# Residual copper in complexed polishing waste

Solid copper hydroxide fixes free Cu²⁺, while ammonia and hydroxide hold further copper in solution. The model assumes equilibrium with this solid, concentration-based constants, and mononuclear complexes with up to four ligands of one kind.

## The law and its groups

Let $x=[\mathrm{OH^-}]$, $L=[\mathrm{NH_3}]$ and $S$ be total dissolved copper. The solid imposes $[\mathrm{Cu^{2+}}]x^2=K_{sp}$. With cumulative constants $b_j$ for ammonia and $h_j$ for hydroxide, the complexes have concentrations $b_j[\mathrm{Cu^{2+}}]L^j$ and $h_j[\mathrm{Cu^{2+}}]x^j$. Summing all species gives

$$S=\frac{K_{sp}}{x^2}\,(H+P),\qquad H=1+\sum_{j=1}^4 h_jx^j,\qquad P=\sum_{j=1}^4 b_jL^j .$$

At fixed pH, ammonia therefore multiplies the residue by $E=1+P/H$. The hydroxide complexes are present without ammonia, so they belong in the denominator.

The twelve quantities $S,K_{sp},x,L,b_j,h_j$ share one dimension, concentration, which leaves eleven dimensionless groups. Mass action needs nine: $Sx^2/K_{sp}$, the four $b_jL^j$ and the four $h_jx^j$.

$S$ is proportional to $K_{sp}$, which has no crossover. For any one $b_j$, let $Q$ be the rest of the bracket $H+P$. Then

- for small $b_j$, $S=(K_{sp}Q/x^2)(1+b_jL^j/Q)$;
- for large $b_j$, $S=(K_{sp}b_jL^j/x^2)(1+Q/(b_jL^j))$;
- the crossover is $b_j=Q/L^j$.

The same holds for $h_j$ with $x^j$ in place of $L^j$.

## Ammonia at fixed pH

For small and large $L$,

$$E=1+\frac{b_1L}{H}+O(L^2),\qquad S=\frac{K_{sp}b_4L^4}{x^2}\left[1+\frac{b_3}{b_4L}+O(L^{-2})\right].$$

The residue doubles at $P(L)=H$. This has one positive root, because $P$ rises from zero without bound. Neighbouring ammonia terms are equal at $L=b_j/b_{j+1}$.

## Alkali at fixed free ammonia

Expanding the law gives

$$\frac{S}{K_{sp}}=\frac{1+P}{x^2}+\frac{h_1}{x}+h_2+h_3x+h_4x^2 .$$

At small $x$ the first term leads, with relative correction $h_1x/(1+P)$. At large $x$ the last term leads, with relative correction $h_3/(h_4x)$. These two terms cross at $x=[(1+P)/h_4]^{1/4}$. Completing squares in the outer and inner pairs gives a floor for every pH:

$$S\ge K_{sp}\left[h_2+2\sqrt{h_1h_3}+2\sqrt{(1+P)h_4}\right].$$

If this floor exceeds the discharge limit, no dose of alkali meets the limit at that $L$.

## Alkali at fixed ammonia inventory

Let $N=[\mathrm{NH_3}]+[\mathrm{NH_4^+}]$ be the ammonia not bound to copper, and $K_b=[\mathrm{NH_4^+}]x/[\mathrm{NH_3}]$. Then $L=Nx/(x+K_b)$, which tends to

- $(Nx/K_b)(1-x/K_b)$ for $x\ll K_b$;
- $N(1-K_b/x)$ for $x\gg K_b$.

The crossover is $x=K_b$. As $x\to0$ at fixed $N$,

$$S=\frac{K_{sp}}{x^2}\left[1+\left(h_1+\frac{b_1N}{K_b}\right)x+O(x^2)\right].$$

The complex with $j$ ammonia ligands contributes $S_j=K_{sp}b_jN^jx^{j-2}/(x+K_b)^j$, so

$$\frac{d\ln S_j}{dx}=\frac{(j-2)K_b-2x}{x(x+K_b)} .$$

For $j=1,2$ the contribution falls with added alkali. For $j=3$ it peaks at $x=K_b/2$, and for $j=4$ at $x=K_b$. Below its peak, alkali raises that contribution, because it frees ammonia from ammonium.

## Rinse water at pH 9.5

All constants here are assumed model parameters, in powers of mol/L:

| Constant | Assumed value |
|---|---|
| $K_{sp}$ | 10⁻²⁰ |
| $K_w=[\mathrm{H^+}]x$ | 10⁻¹⁴ |
| $K_b$ | 2 × 10⁻⁵ |
| $b_1,\;b_2,\;b_3,\;b_4$ | 10⁴, 3 × 10⁷, 2 × 10¹⁰, 2 × 10¹² |
| $h_1,\;h_2,\;h_3,\;h_4$ | 10⁶, 6 × 10¹¹, 2 × 10¹⁵, 2 × 10¹⁶ |

With $\mathrm{pH}=-\log_{10}([\mathrm{H^+}]/(1\ \mathrm{mol/L}))$, $x$ is 3.16 × 10⁻⁵ mol/L and $H$ is 696. Mass concentrations use a copper atomic mass of 63.546 amu.

| $N$ (mol/L) | $L$ (mol/L) | $E-1$ | $S$ (g/m³) |
|---|---|---|---|
| 0.0001 | 6.13 × 10⁻⁵ | 0.00105 | 4.43 × 10⁻⁴ |
| 0.01 | 0.00613 | 12.4 | 0.00591 |
| 0.1 | 0.0613 | 4.72 × 10⁴ | 20.9 |

- **Small regime.** In the first row, $b_1L/H$ is 8.80 × 10⁻⁴.
- **Crossovers.** The residue doubles at $L$ = 0.00263 mol/L. The third and fourth ammonia terms are equal at 0.0100 mol/L.
- **Large regime.** In the last row, the fourth-power law gives 17.9 g/m³, and its leading correction raises this to 20.8 g/m³.
- **Ammonia balance.** Copper binds $L\,\partial S/\partial L$ of ammonia, which is 0.00127 mol/L in the last row and adds to $N$.

For a discharge limit of 0.5 g/m³, the last row fails at pH 9.5. The limit is reached at this pH when $N$ is 0.0371 mol/L. With $N$ held at 0.1 mol/L, added alkali brings $S$ to the limit at pH 10.69.

Total dissolved copper $S$ is plotted against pH for $N$ held at 0.0001, 0.01 and 0.1 mol/L, with the equilibrium constants of the table. At the largest inventory, $S$ climbs to a maximum in mild alkali before it falls through the discharge limit. In strong alkali the three curves merge and rise together, because hydroxide complexes then dominate.

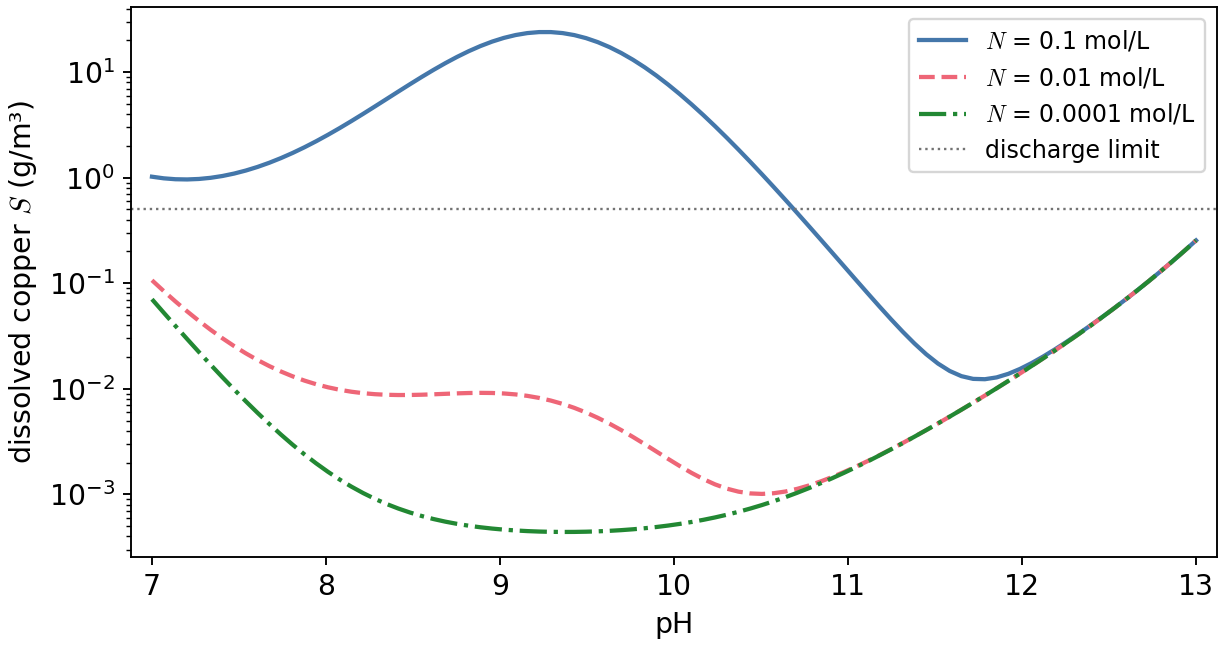

These values of $S$ require solid to be present. If the waste holds less copper than $S$ at the stated $x$ and $L$, no hydroxide precipitates and all of that copper stays dissolved.